\section*{The Coulomb-corrected Keating model of a zinc-blende crystal}

\textbf{Problem.} Add point-ion Coulomb forces to the Keating model. Find $C_{11}+2C_{12}$, $C_{11}-C_{12}$ and the internal-strain parameter $\zeta$, and evaluate them for a model of InP. The first attempt below is wrong; the mended solution follows it.

\subsection*{Premises and conventions}

The lattice is static, unstressed at bond length $d$, and in zero macroscopic electric field. Energies are taken per primitive cell, to second order in the deformation. The undeformed cell has volume $\Omega=d^3/k$ with $k=3\sqrt3/16$, and $K=\sqrt3/(4d)$. The bonds $\mathbf r_i$ from a cation at the origin are $d/\sqrt3$ times $(1,1,1)$, $(1,-1,-1)$, $(-1,1,-1)$ and $(-1,-1,1)$. With one bending constant for both atoms, the Keating energy is
\begin{equation}
U_K=\frac{3\alpha}{8d^2}\sum_{i=1}^{4}\bigl[\Delta(r_i^2)\bigr]^2
+\frac{3\beta}{8d^2}\sum_{\text{2 atoms}}\;\sum_{i<j}\bigl[\Delta(\mathbf r_i\cdot\mathbf r_j)\bigr]^2 .
\end{equation}

The ions carry fixed charges $\pm Z^*e$, screened by the high-frequency dielectric constant $\epsilon$. In Gaussian units put $S=Z^{*2}/\epsilon$, $q^2=Se^2$ and $s=q^2/d^4$, so that $q^2/(d\Omega)=ks$. The Coulomb energy is
\begin{equation}
U_C=q^2\sum_{\mathbf R\ne0}\frac{\sigma}{R},
\end{equation}
where $\mathbf R=(x,y,z)$ runs over the sites, with $\sigma=+1$ on cations and $-1$ on anions. In every lattice sum we write $R^{-n}=\Gamma(n/2)^{-1}\int_0^\infty t^{n/2-1}\exp(-tR^2)\,dt$ and sum before integrating. The zero-wavevector terms of the two sublattices then cancel, which is Ewald's prescription for zero macroscopic field. Three sums are needed, the first being the Madelung constant:
\begin{equation}
\begin{aligned}
M&=-d\sum\frac{\sigma}{R}=1.6381,\\
L&=d\sum\frac{\sigma\,(x^2-y^2)^2}{R^5}=0.1072,\\
T&=d^2\sum_{\text{anions}}\frac{xyz}{R^5}=0.6286.
\end{aligned}
\end{equation}

Three deformations define the required quantities.
\begin{itemize}
\item[(a)] All lengths are multiplied by $1+\eta$. For an unstressed crystal $\Delta U/\Omega=\frac32(C_{11}+2C_{12})\eta^2$.
\item[(b)] The coordinates $x$ and $y$ are multiplied by $1+\delta$ and $1-\delta$. For an unstressed crystal $\Delta U/\Omega=(C_{11}-C_{12})\delta^2$.
\item[(c)] The shear $(x,y,z)\to(x+\gamma y/2,\;y+\gamma x/2,\;z)$ is combined with a shift $u=wd/\sqrt3$ of the anions along $z$. The part of $\Delta U/\Omega$ containing $w$ is $P\gamma w+\frac12Qw^2$. For $Q>0$ its minimum lies at $w=-\zeta\gamma$, with $\zeta=P/Q$.
\end{itemize}

\subsection*{The wrong attempt}

Take as the total energy
\begin{equation}\label{eq:fault}
U=U_K+U_C\qquad\text{(wrong)}.
\end{equation}

The Keating part needs the scalar products to first order. In (a) each changes by the fraction $2\eta$. In (b) the bond lengths are unchanged, and four of the six bond pairs at each atom change by $\pm4d^2\delta/3$. In (c) each $r_i^2$ changes by $\pm2d^2(\gamma+w)/3$, and two pairs at each atom change by $\pm2d^2(\gamma-w)/3$. Hence
\begin{equation}\label{eq:keating}
\frac{U_K}{\Omega}=
\begin{cases}
\frac32(3\alpha+\beta)K\eta^2 & \text{(a)}\\[2pt]
4\beta K\delta^2 & \text{(b)}\\[2pt]
\frac12\bigl[\alpha(\gamma+w)^2+\beta(\gamma-w)^2\bigr]K & \text{(c)}.
\end{cases}
\end{equation}

In (a) the Coulomb energy is $-Mq^2/[d(1+\eta)]$. For the other cases use
\begin{equation}
(R^2+D)^{-1/2}=\frac1R-\frac{D}{2R^3}+\frac{3D^2}{8R^5}+\dots
\end{equation}
In (b), $D=2\delta(x^2-y^2)+\delta^2(x^2+y^2)$; cubic symmetry removes the first-order term and replaces $x^2+y^2$ by $2R^2/3$ in the sum. In (c), an anion has $D=2\gamma xy+2zu+u^2+O(\gamma^2)$. The mixed term is then $-3Tq^2\gamma u/d^2$, and the term in $u^2$ is the Lorentz-field energy $-2\pi q^2u^2/(3\Omega)$. Keeping in (c) the terms that contain $w$,
\begin{equation}\label{eq:coulomb}
\frac{\Delta U_C}{\Omega}=
\begin{cases}
kMs\,(\eta-\eta^2) & \text{(a)}\\[2pt]
ks\left(\frac13M+\frac32L\right)\delta^2 & \text{(b)}\\[2pt]
-\frac{9}{16}Ts\,\gamma w-\frac{3\pi}{128}s\,w^2 & \text{(c)}.
\end{cases}
\end{equation}

Reading off the quadratic terms gives $C_{11}+2C_{12}=K(3\alpha+\beta)-0.355\,s$ and
\begin{equation}\label{eq:wrong}
\begin{aligned}
C_{11}-C_{12}&=4\beta K+0.230\,s &&\text{(wrong)},\\
\zeta&=\frac{K(\alpha-\beta)-0.354\,s}{K(\alpha+\beta)-0.147\,s} &&\text{(wrong)}.
\end{aligned}
\end{equation}

\subsection*{The symptom}

Case (a) of Eq.~\eqref{eq:coulomb} contains a term linear in $\eta$, and nothing in Eq.~\eqref{eq:keating} cancels it. The supposedly unstressed crystal has the pressure $-p_M$, where
\begin{equation}
p_M=\tfrac13kMs=0.177\,s .
\end{equation}
It would contract if released.

The same defect makes the shear constant ambiguous. By cubic symmetry, any strain has a first-order energy density equal to $p_M$ times its trace. Repeat (b) with the factors $\exp(\pm\delta)$, which agree with $1\pm\delta$ to first order but add $\delta^2$ to the trace. The attempt now gives
\begin{equation}
C_{11}-C_{12}=4\beta K+0.407\,s\qquad\text{(wrong)},
\end{equation}
which exceeds the value in Eq.~\eqref{eq:wrong} by $p_M$. At a stationary point of the energy the two paths would have to agree.

\subsection*{The faulty line}

The fault is Eq.~\eqref{eq:fault}. Being a sum of squares, $U_K$ exerts no force at bond length $d$, whereas $U_C$ pulls the crystal inward. Equilibrium at $d$ requires a repulsion that cancels the term linear in $\eta$. As a premise of the model, we place this repulsion in the nearest-neighbour bonds, as an energy term linear in their extension.

\subsection*{The mended derivation}

Martin's model includes this term:
\begin{equation}
U=U_K+U_C+U_L,\qquad U_L=-f\sum_{i=1}^4\Delta r_i .
\end{equation}
By convention $U_L$ is linear in the bond length itself, and the remaining stretching stiffness belongs to $\alpha$. In (a), $U_L=-4fd\eta$, so the condition $dU/d\eta=0$ at $\eta=0$ fixes
\begin{equation}
f=\frac{Mq^2}{4d^2}.
\end{equation}

A term linear in bond length contributes to the elastic constants because bond length is nonlinear in the deformation:
\begin{equation}
\Delta r_i=\frac{\Delta(r_i^2)}{2d}-\frac{[\Delta(r_i^2)]^2}{8d^3}+\dots
\end{equation}
In (b), $\Delta(r_i^2)=2d^2\delta^2/3$. In (c), $\Delta(r_i^2)=\frac13d^2[\pm2(\gamma+w)+\frac12\gamma^2+w^2]$, with each sign occurring twice. Thus $\sum_i\Delta r_i/d$ equals $4\eta$, $\frac43\delta^2$ and $\frac19(\gamma-2w)^2$ in the three cases, and
\begin{equation}\label{eq:linear}
\frac{U_L}{\Omega}=
\begin{cases}
-3p_M\,\eta & \text{(a)}\\[2pt]
-p_M\,\delta^2 & \text{(b)}\\[2pt]
-\frac1{12}p_M(\gamma-2w)^2 & \text{(c)}.
\end{cases}
\end{equation}

Adding Eqs.~\eqref{eq:keating}, \eqref{eq:coulomb} and \eqref{eq:linear} gives
\begin{equation}\label{eq:result}
\begin{aligned}
C_{11}+2C_{12}&=K(3\alpha+\beta)-c_Bs, & c_B&=\tfrac23kM=0.355,\\
C_{11}-C_{12}&=4\beta K+c_Ss, & c_S&=\tfrac32kL=0.052,\\
P&=K(\alpha-\beta)-c_Ps, & c_P&=\tfrac9{16}T-\tfrac19kM=0.294,\\
Q&=K(\alpha+\beta)-c_Qs, & c_Q&=\tfrac{3\pi}{64}+\tfrac29kM=0.265.
\end{aligned}
\end{equation}
The first line agrees with the attempt, because $U_L$ has no $\eta^2$ term; checking that line cannot reveal the slip. On the path $\exp(\pm\delta)$ one has $\sum_i\Delta r_i/d=\frac83\delta^2$, so $U_L/\Omega=-2p_M\delta^2$ and both paths now give the same shear constant.

The first two lines of Eq.~\eqref{eq:result} yield
\begin{equation}
\begin{aligned}
C_{12}&=K(\alpha-\beta)-\tfrac13(c_B+c_S)s,\\
C_{11}+C_{12}&=2(\alpha+\beta)K-\tfrac13(2c_B-c_S)s .
\end{aligned}
\end{equation}
Eliminating $\alpha$ and $\beta$ from $\zeta=2P/(2Q)$ leaves
\begin{equation}\label{eq:zeta}
\zeta=\frac{2C_{12}-C_1'}{C_{11}+C_{12}-C_2'},
\end{equation}
with
\begin{equation}
\begin{aligned}
C_1'&=\bigl[2c_P-\tfrac23(c_B+c_S)\bigr]s=0.318\,s,\\
C_2'&=\bigl[2c_Q-\tfrac13(2c_B-c_S)\bigr]s=0.312\,s .
\end{aligned}
\end{equation}
Replacing both by their mean $C'=0.315\,s$ gives the one-constant approximation $\zeta\approx(2C_{12}-C')/(C_{11}+C_{12}-C')$.

\subsection*{Size of the error for a model of InP}

Take the assumed model parameters $d=0.25$~nm, $\alpha=40$~N/m and $\beta=6$~N/m. The results below rest on them and belong to the model. The charge follows from the splitting of the zone-centre optical modes of a diatomic cubic crystal,
\begin{equation}
\mu\,(\omega_{LO}^2-\omega_{TO}^2)=\frac{4\pi q^2}{\Omega},
\end{equation}
where $\mu$ is the reduced mass and $\omega=2\pi c\tilde\nu$. The masses are 114.82~amu and 30.974~amu, and the compiled wavenumbers $\tilde\nu$ are 343.6 and 307~cm$^{-1}$ (Ioffe Institute). These give $S=0.568$, $s=33.5$~GPa and $p_M=5.95$~GPa.

\begin{center}
\begin{tabular}{lccc}
Quantity & Wrong attempt & Mended & Error (\%)\\ \hline
$C_{11}+2C_{12}$ (GPa) & 206.3 & 206.3 & 0\\
$C_{11}-C_{12}$ (GPa) & 49.3 & 43.3 & 13.7\\
$C_{11}$ (GPa) & 101.6 & 97.7 & 4.1\\
$C_{12}$ (GPa) & 52.4 & 54.3 & -3.6\\
$\zeta$ & 0.629 & 0.693 & -9.1
\end{tabular}
\end{center}

The attempt overestimates $C_{11}-C_{12}$ by $p_M$, making its Coulomb correction 4.4 times too large. It lowers $P$ by $p_M/3$ and raises $Q$ by $2p_M/3$, and both changes reduce $\zeta$. The one-constant approximation to Eq.~\eqref{eq:zeta} gives $\zeta=0.694$, a shift less than a tenth of that caused by the slip. Finally, the quadratic energy of the attempt has its minimum at $\eta=-p_M/(C_{11}+2C_{12})$, so its bonds would settle 2.9\,\% shorter than the length $d$ at which equilibrium was assumed.

The screened squared charge $S$ is varied in the plot of $\zeta$, with $d=0.25$~nm, $\alpha=40$~N/m and $\beta=6$~N/m held fixed and the InP value $S=0.568$ marked. All three curves start from the pure Keating value $(\alpha-\beta)/(\alpha+\beta)=0.739$, but the wrong attempt falls about twice as fast as the mended result. The one-constant approximation can hardly be told from the mended curve over the whole range.

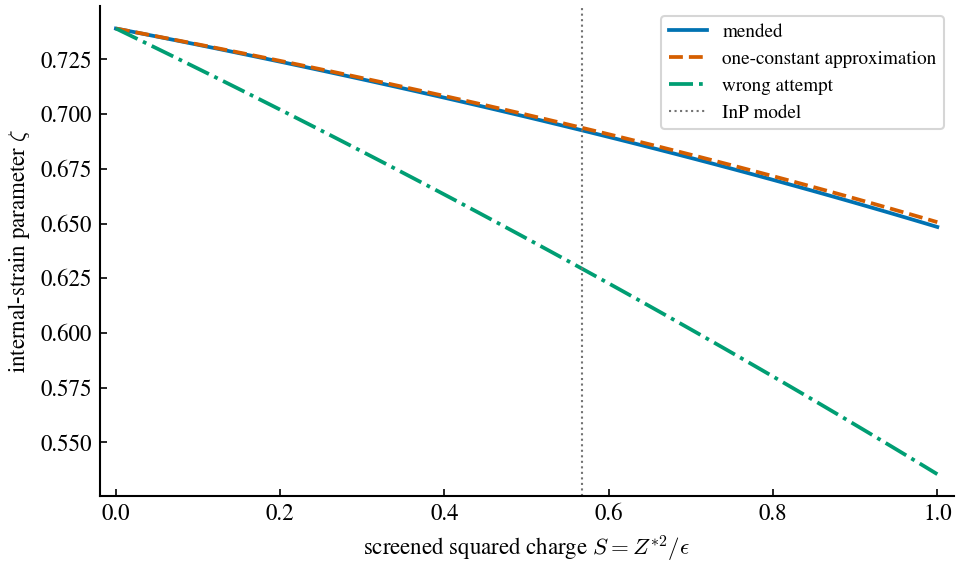

